A chain has two equivalent orbitals per cell, hopping $t$ and one spinless electron per cell. A self-interaction correction lowers each orbital by $\alpha U_c$ times its occupation, where $U_c$ is the orbital's self-interaction energy and $\alpha$ a scale factor. The uncorrected levels are held equal ($D=0$) and fixed. If one orbital becomes fuller by $m$, a gap $2\delta=\alpha U_c m$ opens, and the bands answer with an imbalance $m(\delta)$. A gap sustains itself where the two agree, at a crossing.

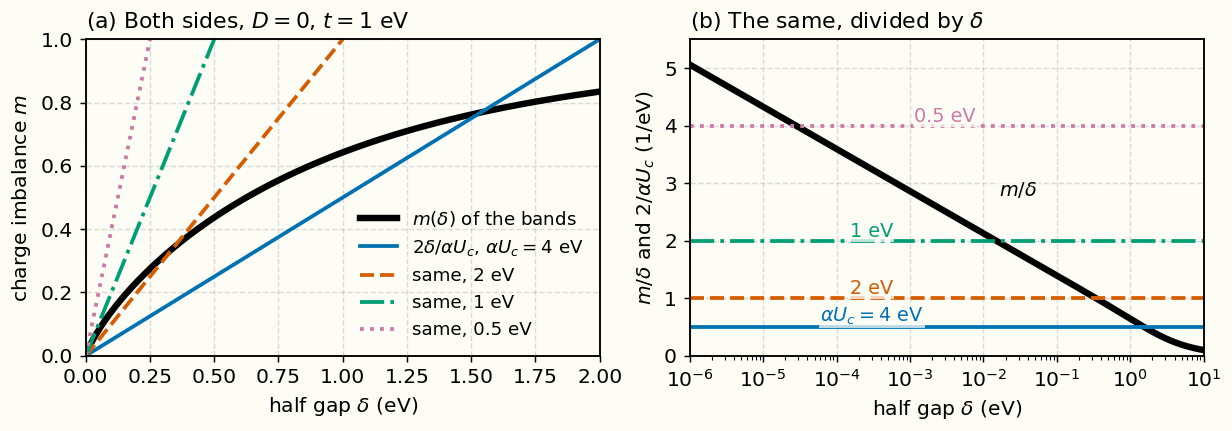

In (b), the black line climbs by the same amount for every decade that $\delta$ shrinks. It therefore has no ceiling, and a horizontal line at any height $2/\alpha U_c$ must meet it somewhere. However weak the correction, the chain orders. All this is for electrons at zero temperature.

**Prediction: warm the electrons to 300 K and change nothing else. The black line in (b) will level off on the left, and two of the four crossings will disappear.**

The climb comes from states near the zone edge, where the two bands $\pm E_k$ almost touch. Each $k$ contributes $1/E_k$ to $m/\delta$, and a smaller $\delta$ lets ever smaller $E_k$ take part. Heat fills both bands almost equally wherever $E_k\ll k_BT$, and their opposite imbalances cancel. The contribution becomes $\tanh(E_k/2k_BT)/E_k$, which stays finite as $E_k\to0$.

For $k_BT\ll t$, the integral over $k$ puts the plateau at the height which the present black line has at $\delta=1.76\,k_BT$. At 300 K, $k_BT=0.026$ eV, so go up from $\delta\approx0.046$ eV to the black line, then draw a horizontal line to the left from there. It runs between the dashed orange and the dash-dotted green lines. Green and pink now lie above everything the bands can deliver, and their gaps are gone. Orange and blue cross far to the right, where $\delta\gg k_BT$, and should hardly move.

In (a), the black curve would leave the origin with a finite slope, equal to the plateau height. The green line, steeper than that, would no longer dip beneath it in the corner.

The same construction gives each line its own closing temperature: read $\delta$ at its present crossing in (b) and divide by $1.76\,k_B$. Green should lose its gap near 100 K, pink at a few tenths of a kelvin. The number 1.76 is the one that links gap and critical temperature in BCS theory, where the same logarithm is cut off by the same $\tanh$.

The prediction is for this mean-field condition; in a real isolated chain, thermal fluctuations would break up the long-range order at any temperature above zero.